\section*{Uniformity gain from superposed field facets}

\subsection*{Premises}

I consider an EUV illuminator in which $N$ field facets cut the far field of the source into patches, and every patch is imaged onto the same slit. I label the position along the slit by $u$, with $-1/2\le u\le 1/2$, and integrate all irradiances across the slit, in the scan direction. By the intensity at the field point $u$ I mean the resulting power per unit $u$. I derive the rms error of this intensity from three premises.

\begin{enumerate}
\item The beams from different facets are mutually incoherent, so their intensities add.
\item Facet $i$ delivers the intensity $I_i(u)[1+\epsilon_i(u)]$, where $I_i(u)\ge 0$ is a fixed nominal profile and $\epsilon_i(u)\ge -1$ is a random relative error. With angle brackets for the average over the ensemble of errors, $\langle\epsilon_i\rangle=0$ and $\langle\epsilon_i^2\rangle=s^2>0$ for every facet and every field point.
\item The error functions $\epsilon_i(u)$ of different facets are statistically independent.
\end{enumerate}

By premise 2 the nominal profile is the ensemble mean, so any reproducible variation along the slit belongs to $I_i$ and not to $\epsilon_i$. I take the nominal total $I(u)=\sum_i I_i(u)$ to be positive throughout the slit.

\subsection*{Error of the superposition}

By premises 1 and 2 the actual intensity in the slit is
\begin{equation}
\tilde I(u)=\sum_{i=1}^{N} I_i(u)\,[1+\epsilon_i(u)]
=I(u)+\sum_{i=1}^{N} I_i(u)\,\epsilon_i(u).
\end{equation}
I subtract $I(u)$ and divide by it to obtain the relative error of the slit,
\begin{equation}
\delta(u)=\frac{\tilde I(u)-I(u)}{I(u)}=\sum_i w_i(u)\,\epsilon_i(u),
\qquad w_i(u)=\frac{I_i(u)}{I(u)}.
\label{eq:delta}
\end{equation}
The local weights $w_i$ are not random, are not negative, and sum to one. Averaging Eq.~\eqref{eq:delta} term by term gives $\langle\delta\rangle=0$, so the rms error $\sigma$ follows from $\sigma^2=\langle\delta^2\rangle$. I square the sum and separate the diagonal terms from the cross terms:
\begin{equation}
\sigma^2=\sum_i w_i^2\,\langle\epsilon_i^2\rangle
+\sum_{i\ne j} w_i w_j\,\langle\epsilon_i\epsilon_j\rangle .
\label{eq:square}
\end{equation}
Premise 3 factorises each cross average, $\langle\epsilon_i\epsilon_j\rangle=\langle\epsilon_i\rangle\langle\epsilon_j\rangle=0$, and premise 2 sets each diagonal average to $s^2$. Hence
\begin{equation}
\sigma(u)=s\,\sqrt{\sum_i w_i(u)^2}.
\label{eq:main}
\end{equation}
Equation~\eqref{eq:delta} is linear in the errors, and I used nothing beyond their first and second moments, so the result requires neither small nor Gaussian errors. I define the effective number of facets and the uniformity gain over a single facet by
\begin{equation}
N_{\mathrm{eff}}=\frac{1}{\sum_i w_i^2},
\qquad G=\frac{s}{\sigma}=\sqrt{N_{\mathrm{eff}}}.
\label{eq:gain}
\end{equation}

\subsection*{Local weights and power fractions}

The nominal power of facet $i$ and its power fraction are
\begin{equation}
P_i=\int_{-1/2}^{1/2} I_i(u)\,du,
\qquad p_i=\frac{P_i}{P},
\qquad P=\sum_j P_j .
\end{equation}
Suppose that all facets share one normalised profile, $I_i(u)=P_i f(u)$. Then $I(u)=Pf(u)$, the profile cancels in the weights, and $w_i(u)=p_i$. Conversely, if $w_i(u)=p_i$ along the whole slit, then $I_i(u)=P_i\,I(u)/P$, which is a shared profile. For facets with a shared profile, flat facets among them, I may therefore write
\begin{equation}
\sigma=s\,\sqrt{\sum_i p_i^2}
\label{eq:power}
\end{equation}
at every field point. For facets with different profiles I keep the local weights of Eq.~\eqref{eq:main}.

\subsection*{Equal weights give the smallest error}

I measure the inequality of the weights by their relative rms spread $v$, defined through
\begin{equation}
v^2=\frac{1}{N}\sum_i (Nw_i-1)^2 .
\label{eq:vdef}
\end{equation}
Expanding the square and using $\sum_i w_i=1$ gives
\begin{equation}
v^2=N\sum_i w_i^2-2\sum_i w_i+1=N\sum_i w_i^2-1 .
\end{equation}
I solve for the sum of squares and insert it in Eqs.~\eqref{eq:main} and \eqref{eq:gain}:
\begin{equation}
\sigma=\frac{s}{\sqrt N}\,\sqrt{1+v^2},
\qquad N_{\mathrm{eff}}=\frac{N}{1+v^2}.
\label{eq:spread}
\end{equation}
As a sum of squares, $v^2$ vanishes when every $w_i$ equals $1/N$ and is positive otherwise. Thus $N$ equal facets give $\sigma=s/\sqrt N$, and any unequal weights give a larger error.

For a bound on the other side I call the largest weight $w_{\max}$ and use $w_i^2\le w_{\max}w_i$. Summation gives $\sum_i w_i^2\le w_{\max}\le 1$, so that
\begin{equation}
\frac{s}{\sqrt N}\le\sigma\le s\sqrt{w_{\max}}\le s .
\end{equation}
A facet that lies in shadow has $w_i=0$ and drops out of Eq.~\eqref{eq:main}. The lower bound therefore still holds when $N$ is replaced by the number of lit facets.

\subsection*{Differences along the slit, and correlated facets}

To compare two field points $u$ and $u'$, I take a shared profile and suppose that the errors at these points have the same correlation coefficient $C$ for each facet. The difference $\epsilon_i(u)-\epsilon_i(u')$ then has zero mean and variance $2s^2(1-C)$, and by premise 3 the differences belonging to different facets are independent. Repeating the step from Eq.~\eqref{eq:square} to Eq.~\eqref{eq:main} for these differences gives
\begin{equation}
\bigl\langle[\delta(u)-\delta(u')]^2\bigr\rangle=2s^2(1-C)\sum_i p_i^2 .
\end{equation}
The random point-to-point nonuniformity is thus reduced by the same factor $G$ as the error at one point.

To see what independence contributes, I replace premise 3, for this paragraph, by $\langle\epsilon_i\epsilon_j\rangle=\rho s^2$ for $i\ne j$, with $0<\rho\le 1$. Squaring $\sum_i w_i=1$ shows that $\sum_{i\ne j}w_iw_j=1-\sum_i w_i^2$, and Eq.~\eqref{eq:square} becomes
\begin{equation}
\sigma^2=s^2\Bigl[\rho+(1-\rho)\sum_i w_i^2\Bigr]\ge\rho s^2 .
\end{equation}
With this correlation the gain cannot exceed $1/\sqrt\rho$, whatever the number of facets.

\subsection*{Weights in an annular far field}

I return to independent errors and assume a model far field. In the plane of the facets, with coordinates $X,Y$ and $r^2=X^2+Y^2$, the irradiance is
\begin{equation}
E(X,Y)=E_0\Bigl(1-\beta\,\frac{r^2}{b^2}\Bigr),
\qquad a\le r\le b,\qquad 0<\beta<1 ,
\end{equation}
and it is zero in the shadowed central zone $r<a$ and outside $r=b$. The facets are rectangles of length $L$ along $X$ and height $H$ along the scan direction $Y$, centred at $(X_i,Y_i)$ and lying wholly inside the annulus. I assume that all of them are imaged without loss and with the same orientation, the line $X=X_i+Lu$ going to the field point $u$.

The mean of $Y^2$ over the height of a facet is $Y_i^2+H^2/12$, so
\begin{equation}
\begin{aligned}
I_i(u)&=L\int_{Y_i-H/2}^{Y_i+H/2}E(X_i+Lu,Y)\,dY\\
&=E_0LH\Bigl[1-\frac{\beta}{b^2}\Bigl((X_i+Lu)^2+Y_i^2+\frac{H^2}{12}\Bigr)\Bigr].
\end{aligned}
\end{equation}
I expand the square, and add and subtract $L^2/12$ inside the round bracket:
\begin{equation}
I_i(u)=E_0LH\Bigl[g_i-t_iu-q\Bigl(u^2-\frac1{12}\Bigr)\Bigr],
\label{eq:profile}
\end{equation}
where
\begin{equation}
g_i=1-\frac{\beta}{b^2}\Bigl(X_i^2+Y_i^2+\frac{L^2+H^2}{12}\Bigr),
\qquad t_i=\frac{2\beta LX_i}{b^2},
\qquad q=\frac{\beta L^2}{b^2}.
\label{eq:coeff}
\end{equation}
Both $u$ and $u^2-1/12$ integrate to zero over the slit, which leaves $P_i=E_0LHg_i$.

I choose a layout that is symmetric under $X\to-X$ and write an overbar for the arithmetic mean over the facets. Mirror partners have equal $g_i$ and opposite $t_i$, so $\bar t=0$ and $\overline{(g-\bar g)t}=0$. The tilts then cancel in the nominal total,
\begin{equation}
I(u)=NE_0LH\Bigl[\bar g-q\Bigl(u^2-\frac1{12}\Bigr)\Bigr].
\label{eq:total}
\end{equation}
Dividing Eq.~\eqref{eq:profile} by Eq.~\eqref{eq:total} gives
\begin{equation}
Nw_i(u)-1=\frac{g_i-\bar g-t_iu}{\bar g-q\,(u^2-1/12)} .
\end{equation}
When I square this and average as in Eq.~\eqref{eq:vdef}, the mixed term vanishes by the same symmetry. With $V_g=\overline{(g-\bar g)^2}$ and $V_t=\overline{t^2}$ I find
\begin{equation}
v^2(u)=\frac{V_g+V_tu^2}{[\bar g-q\,(u^2-1/12)]^2},
\qquad v_P^2=\frac{V_g}{\bar g^{\,2}},
\label{eq:vu}
\end{equation}
where $v_P$ is the corresponding spread of the power fractions $p_i=g_i/(N\bar g)$. As $|u|$ grows, the numerator of $v^2(u)$ increases and the positive bracket in its denominator decreases. The random error is therefore smallest at the centre of the slit and largest at its ends.

The curvature term in Eq.~\eqref{eq:profile} is the same for every facet and survives the superposition. By Eq.~\eqref{eq:total} it makes the nominal intensity fall from the centre to either end by the fraction
\begin{equation}
D=1-\frac{I(1/2)}{I(0)}=\frac{q/4}{\bar g+q/12}.
\label{eq:droop}
\end{equation}

\subsection*{Numerical illustration}

I assume the following parameters for the model: a shadow radius $a$ of 50 mm, an outer radius $b$ of 200 mm, a falloff coefficient $\beta$ of 0.8, a facet length $L$ of 60 mm, a facet height $H$ of 6 mm, and an rms error $s$ of 5\,\% per facet.

In the first quadrant I place the facet centres at $X=(k-1/2)L$, $Y=(l-1/2)H$, with positive integers $k$ and $l$, and I mirror this grid into the other three quadrants. A facet lies wholly in the annulus when its farthest and nearest corners satisfy
\begin{equation}
(kL)^2+(lH)^2\le b^2,
\qquad (k-1)^2L^2+(l-1)^2H^2\ge a^2 .
\end{equation}
The first condition admits the columns $k=1,2,3$, with $l$ up to 31, 26 and 14, respectively. Since $a<L$, the second condition leaves columns 2 and 3 intact, and it removes the lowest 9 rows of column 1. Over the four quadrants the shadow thus costs 36 positions and leaves $N$ = 248 facets.

Summing Eq.~\eqref{eq:coeff} over these facets gives $\bar g$ = 0.627, $V_g$ = 0.0262 and $V_t$ = 0.0507, and the curvature coefficient is $q$ = 0.0720. Equations~\eqref{eq:vu}, \eqref{eq:spread} and \eqref{eq:gain} then give the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
Weights & $v$ & $N_{\mathrm{eff}}$ & $G$ & $\sigma$ (\%)\\
\hline
Equal & 0 & 248 & 15.75 & 0.3175\\
Power fractions & 0.258 & 232.5 & 15.25 & 0.3279\\
Local, $u=0$ & 0.256 & 232.8 & 15.26 & 0.3277\\
Local, $u=\pm1/2$ & 0.321 & 224.9 & 15.00 & 0.3334\\
\hline
\end{tabular}
\end{center}

The strongest facet carries 2.98 times the power of the weakest, and the unequal powers raise the error of Eq.~\eqref{eq:power} above $s/\sqrt N$ by a factor of 1.033. This power-fraction value lies between the local values at the centre and at the ends. The nominal falloff of Eq.~\eqref{eq:droop}, which is separate from the random error, is 2.84\,\%. About that nominal profile, the superposition in this model reduces an rms error of 5\,\% per facet to at most 0.333\,\% along the slit, a uniformity gain of 15.0 at the worst field point.

The rms error $\sigma(u)$ from Eqs.~\eqref{eq:vu} and \eqref{eq:spread} is plotted along the slit for the $N$ = 248 facets with $s$ = 5\,\%, together with the constant values for the power fractions and for equal weights. It lies just below the power-fraction value at the centre and rises to 0.3334\,\% at the ends, mainly because the tilts $t_i$ make the local weights more unequal there. Everywhere it stays above the equal-weight bound of 0.3175\,\%.

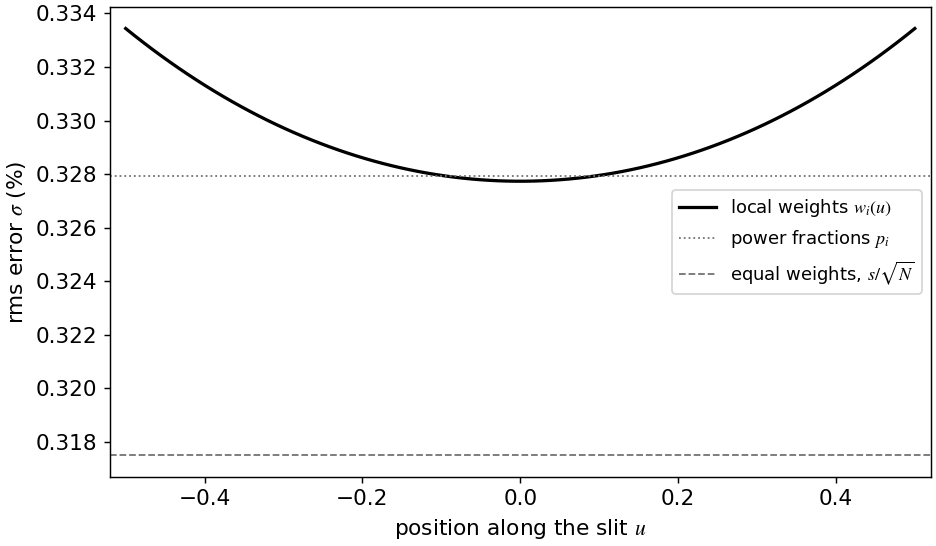

